# Appendix: The driving field in the independent-atom absorbance of a resist film

## Result and premises

A resist film of density $\rho$ consists of repeat units of molar mass $M$, each with $n_i$ atoms of element $i$. For light of vacuum wavelength $\lambda$ at normal incidence, the independent-atom result for its absorption coefficient is

$$\alpha_0=\frac{\rho N_A}{M}\sum_i n_i\sigma_i,\qquad \sigma_i=2r_e\lambda f_{2,i},$$

and the absorbed fraction of a film of thickness $T$ is

$$A_0=1-e^{-\alpha_0T}.$$

Here $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$ is the classical electron radius, and reflection is neglected.

The words "independent atoms" cover two statements. The first is that bonding leaves the scattering factor of each atom unchanged. The second is that each atom is driven by the field of a vacuum wave carrying the local intensity, as if the other atoms did not alter that field. This appendix keeps the first statement and drops the second.

Fields vary as $e^{-i\omega t}$, and $k=\omega/c=2\pi/\lambda$. With this convention the forward scattering factor is written $f_i=f_{1,i}-if_{2,i}$, with $f_{2,i}>0$ for an absorbing atom. The refractive index is $n=n'+in''$, with $n''>0$ for absorption. Atoms are treated as point dipoles with scalar polarizabilities, and the power that the field delivers to them is counted as absorbed.

## Where the assumption enters

An atom in a driving field of amplitude $E_{\rm d}$ acquires the dipole moment $p_i=\varepsilon_0a_iE_{\rm d}$. A free electron has $p=-e^2E_{\rm d}/(m_e\omega^2)$, and $f_i$ measures the response of the atom in units of this one. Hence

$$a_i=-\frac{r_e\lambda^2}{\pi}\,(f_{1,i}-if_{2,i}).$$

The time-averaged power delivered to the dipole is

$$W_i=\tfrac12\,\omega\varepsilon_0\,{\rm Im}(a_i)\,|E_{\rm d}|^2 .$$

Up to this point nothing has been said about the neighbours. The assumption enters when $W_i$ is divided by an intensity. In a vacuum wave $I=\tfrac12\varepsilon_0c|E|^2$. Setting $E_{\rm d}=E$ then gives

$$\sigma_i=\frac{W_i}{I}=k\,{\rm Im}(a_i)=2r_e\lambda f_{2,i}.$$

Summing the absorbed power over the atoms in a layer $dz$ gives $dI=-\alpha_0I\,dz$, and integration over the thickness gives $A_0$.

Two replacements are hidden in this step. The field at the atom was set equal to the average field $E$ in the film, and the relation between $I$ and $E$ was taken from vacuum. Both must be changed when the atoms act on one another, because the dipoles that shift the field at an atom also change the refractive index.

It is convenient to collect the atomic responses in one dimensionless number. With $N_u=\rho N_A/M$ repeat units per volume,

$$X=N_u\sum_in_ia_i=-2(\delta_0-i\beta_0),$$

$$\delta_0=\frac{r_e\lambda^2}{2\pi}N_u\sum_in_if_{1,i},\qquad
\beta_0=\frac{r_e\lambda^2}{2\pi}N_u\sum_in_if_{2,i}.$$

The independent-atom coefficient is then $\alpha_0=k\,{\rm Im}\,X=2k\beta_0$.

## The field at an atom

Let $E$ be the macroscopic field and $P$ the polarization, both parallel to the same axis. Draw a sphere of radius $R$ around one atom, with $kR\ll1$, so that retardation within the sphere can be dropped. Let $R$ also be large enough for the matter outside to be treated as continuous.

The macroscopic field contains the contribution of the matter inside the sphere in smeared form. A uniformly polarized sphere carries the surface charge density $P\cos\theta$. At its centre this charge produces the field

$$-\frac{P}{4\pi\varepsilon_0}\,2\pi\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=-\frac{P}{3\varepsilon_0}.$$

Removing the smeared contribution therefore adds $P/(3\varepsilon_0)$ to $E$.

The actual neighbours inside the sphere must now be put back. A dipole $p$ parallel to the axis, at distance $r$ and polar angle $\theta$, gives at the centre the axial field

$$\frac{p\,(3\cos^2\theta-1)}{4\pi\varepsilon_0r^3}.$$

In an isotropic film the directions from an atom to its neighbours are uniformly distributed after averaging over the orientations of the chain segments. The average of $3\cos^2\theta-1$ over all directions is zero, whatever the distance $r$. The transverse components cancel in the average over azimuth. The mean driving field is thus

$$E_{\rm d}=E+\frac{P}{3\varepsilon_0}.$$

The fields of individual neighbours fluctuate about this mean. Each such field is proportional to a polarizability, so its contribution to the average of $|E_{\rm d}|^2$ vanishes at first order and begins at second order. The first correction to the absorption is therefore independent of these fluctuations. The closed formula below replaces the driving field by its mean at every order and is a mean-field formula.

## The absorption coefficient with interacting atoms

The polarization is $P=\varepsilon_0XE_{\rm d}$. Inserting this in the mean driving field gives

$$E_{\rm d}=\frac{E}{1-X/3}.$$

Since also $P=\varepsilon_0(n^2-1)E$, the refractive index obeys

$$n^2=1+\frac{X}{1-X/3}=\frac{1+2X/3}{1-X/3},$$

which is the Lorentz–Lorenz relation.

The intensity of a forward wave in the film is $I=\tfrac12\varepsilon_0c\,n'|E|^2$. The power absorbed per volume is $\tfrac12\omega\varepsilon_0\,{\rm Im}(X)\,|E_{\rm d}|^2$. Their ratio is the absorption coefficient:

$$\alpha=\frac{k\,{\rm Im}\,X}{n'\,|1-X/3|^2}.$$

Division by $\alpha_0=k\,{\rm Im}\,X$ leaves

$$\frac{\alpha}{\alpha_0}=\frac1{n'}\;\frac{1}{(1+2\delta_0/3)^2+(2\beta_0/3)^2}.$$

The first factor is the changed relation between intensity and macroscopic field. The second is the changed ratio of driving field to macroscopic field. The same coefficient follows from the decay of the wave, $\alpha=2kn''$, because ${\rm Im}(n^2)=2n'n''$.

## The first correction

The expansion of the refractive index in powers of $X$ begins

$$n=1+\frac X2+\frac{X^2}{24}+\frac{5X^3}{144}+\dots$$

With $X=-2(\delta_0-i\beta_0)$, the imaginary part through second order is

$$n''=\beta_0-\frac{\delta_0\beta_0}{3}.$$

The first correction to the absorption coefficient follows:

$$\boxed{\;\alpha=\alpha_0\left(1-\frac{\delta_0}{3}\right)\;}$$

The two factors found above show how it arises. To first order $n'=1-\delta_0$, so the factor $1/n'$ raises the absorption by the fraction $\delta_0$. At given intensity, the macroscopic field is stronger than in vacuum when $\delta_0>0$. The second factor lowers the absorption by the fraction $4\delta_0/3$, because the dipoles oppose the field and weaken the drive at each atom. The sum is $-\delta_0/3$.

Keeping one change without the other gives a wrong sign or a wrong size. In particular, the relation $n^2=1+X$, which omits the difference between driving and macroscopic field, predicts an increase by $\delta_0$.

The correction brings in a quantity that is absent from the starting result. Independent atoms absorb according to $f_2$ alone. Once they act on one another, $f_1$ enters as well, through $\delta_0$.

The cubic term of the expansion gives the next contribution within the mean-field formula:

$$\frac{\alpha}{\alpha_0}=1-\frac{\delta_0}{3}+\frac5{18}\left(3\delta_0^2-\beta_0^2\right)+\dots$$

Field fluctuations also contribute at this second order and are not contained in it.

## Size for a poly(4-hydroxystyrene) film

The repeat unit is C$_8$H$_8$O, with molar mass $M=$ 120.15 g/mol. The wavelength is 13.5 nm and the film thickness is 40 nm. The calculation uses a model film of this composition with an assumed density of 1.2 g/cm³ and the following assumed scattering factors.

| Element | Atoms per unit | Assumed $f_1$ | Assumed $f_2$ |
|---|---:|---:|---:|
| C | 8 | 4 | 0.5 |
| H | 8 | 1 | 0.04 |
| O | 1 | 5 | 3 |

The sums over a repeat unit are $\sum n_if_{1,i}=$ 45 and $\sum n_if_{2,i}=$ 7.32. The number density of repeat units is 6.01 nm⁻³. These values give $\delta_0=$ 0.0221 and $\beta_0=$ 0.00360. The independent-atom coefficient of the model is $\alpha_0=$ 3.35 µm⁻¹.

| Change in the derivation | First-order change of $\alpha$ | Value in percent |
|---|---:|---:|
| Intensity–field relation in the film | $+\delta_0$ | 2.21 |
| Driving field at the atom | $-4\delta_0/3$ | −2.95 |
| Both | $-\delta_0/3$ | −0.737 |

The first correction thus lowers the absorption coefficient by 0.737 percent, to 3.325 µm⁻¹. The closed mean-field formula gives a reduction of 0.697 percent. The two contributions in the table are each larger than their sum, and the small net value rests on their partial cancellation.

The rise from the intensity–field relation offsets most of the drop from the driving field, and the net reduction of $\alpha$ that remains grows slowly with density. The curves show the changes due to the two factors of the closed mean-field formula, separately and together, against the film density $\rho$, with the wavelength of 13.5 nm, the composition and the scattering factors held fixed. The vertical line marks the model density of 1.2 g/cm³.

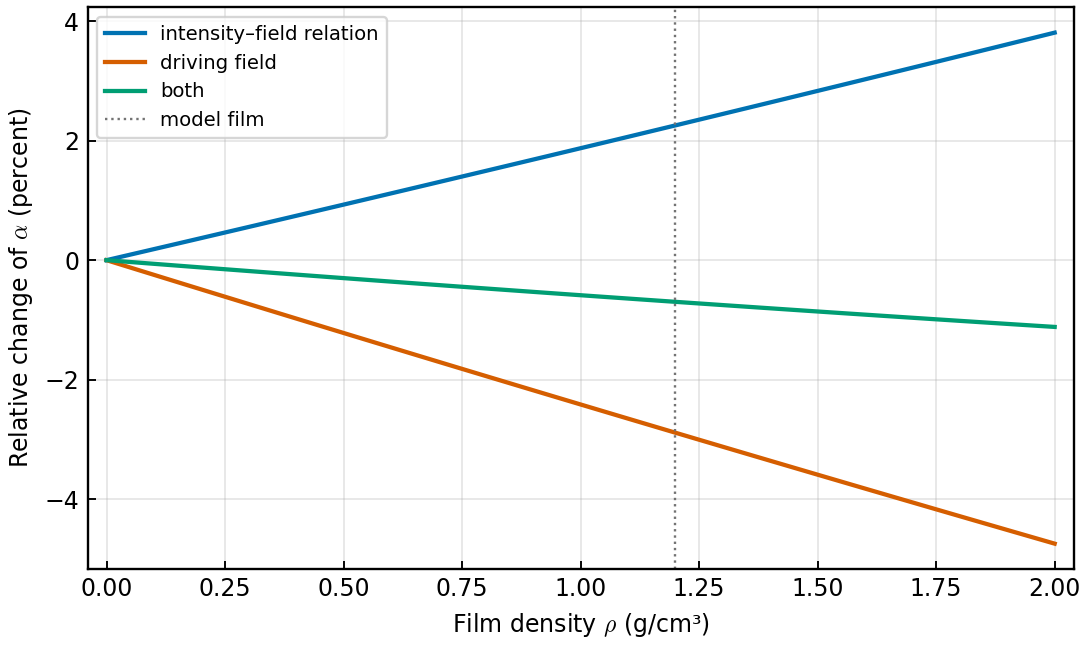

### Absorbed fraction

Let $x=\alpha_0T$. Inserting the corrected coefficient in the exponential and expanding to first order in $\delta_0$ gives

$$\Delta A=-\frac{\delta_0}{3}\,x\,e^{-x},\qquad
\frac{\Delta A}{A_0}=-\frac{\delta_0}{3}\,\frac{x}{e^x-1}.$$

Since $e^x>1+x$ for $x>0$, the last fraction is less than one. The relative change of the absorbed fraction is therefore smaller in magnitude than that of the coefficient.

For the model film $x=$ 0.134 and $A_0=$ 12.54 percent. The correction is $\Delta A=$ −0.0864 percentage points, or −0.689 percent of the absorbed fraction itself.

### Comparison with the neglected reflection

The starting result also neglects reflection, so the two omissions should be compared. For a free-standing film in vacuum, put $r=(1-n)/(1+n)$ and $q=e^{iknT}$. Summing the multiple reflections gives the reflected and transmitted amplitudes

$$r_{\rm s}=\frac{r(1-q^2)}{1-r^2q^2},\qquad
t_{\rm s}=\frac{(1-r^2)\,q}{1-r^2q^2},$$

and the absorbed fraction $A_{\rm s}=1-|r_{\rm s}|^2-|t_{\rm s}|^2$.

With the mean-field index of the model film, $A_{\rm s}$ differs from $1-e^{-\alpha T}$ by 0.0057 percentage points. In magnitude this is less than a tenth of the change caused by the interaction of the atoms. The comparison holds for this free-standing film at the stated thickness.

### Accuracy required of the inputs

The correction can be expressed as an error in the inputs of the independent-atom formula. Because $\alpha_0$ is proportional to $\rho$, a density too high by 0.737 percent has the same first-order effect on $\alpha_0$ as leaving the correction out.

A change $\Delta f_{2,\rm C}$ in the carbon factor changes $\alpha_0$ by the fraction $8\,\Delta f_{2,\rm C}/\sum n_if_{2,i}$. Equating its magnitude to $\delta_0/3$ gives

$$|\Delta f_{2,\rm C}|=\frac{\delta_0}{24}\sum_in_if_{2,i}.$$

For the model this is 0.00675, or 1.35 percent of the assumed carbon value. To resolve the correction in a comparison of calculated and measured absorbance, the combined error of the inputs must be smaller than these equivalents.

### Density at fixed mass per area

The interaction also removes a scaling property. In the independent-atom result the exponent $\alpha_0T$ depends on density and thickness through the product $\rho T$. A film that is compacted at fixed mass per area then keeps its absorbed fraction.

With interacting atoms the exponent is $\alpha_0T(1-\delta_0/3)$, and $\delta_0$ is proportional to $\rho$. If the density rises by the fraction $\eta$ at fixed $\rho T$, the exponent changes, to first order in $\delta_0$, by the fraction

$$-\frac{\eta\,\delta_0}{3}.$$

For an assumed compaction $\eta=$ 0.1, this is −0.0737 percent. The denser film absorbs less per unit mass, because its atoms are driven by a more strongly reduced field and the gain from the intensity–field relation does not make up for it.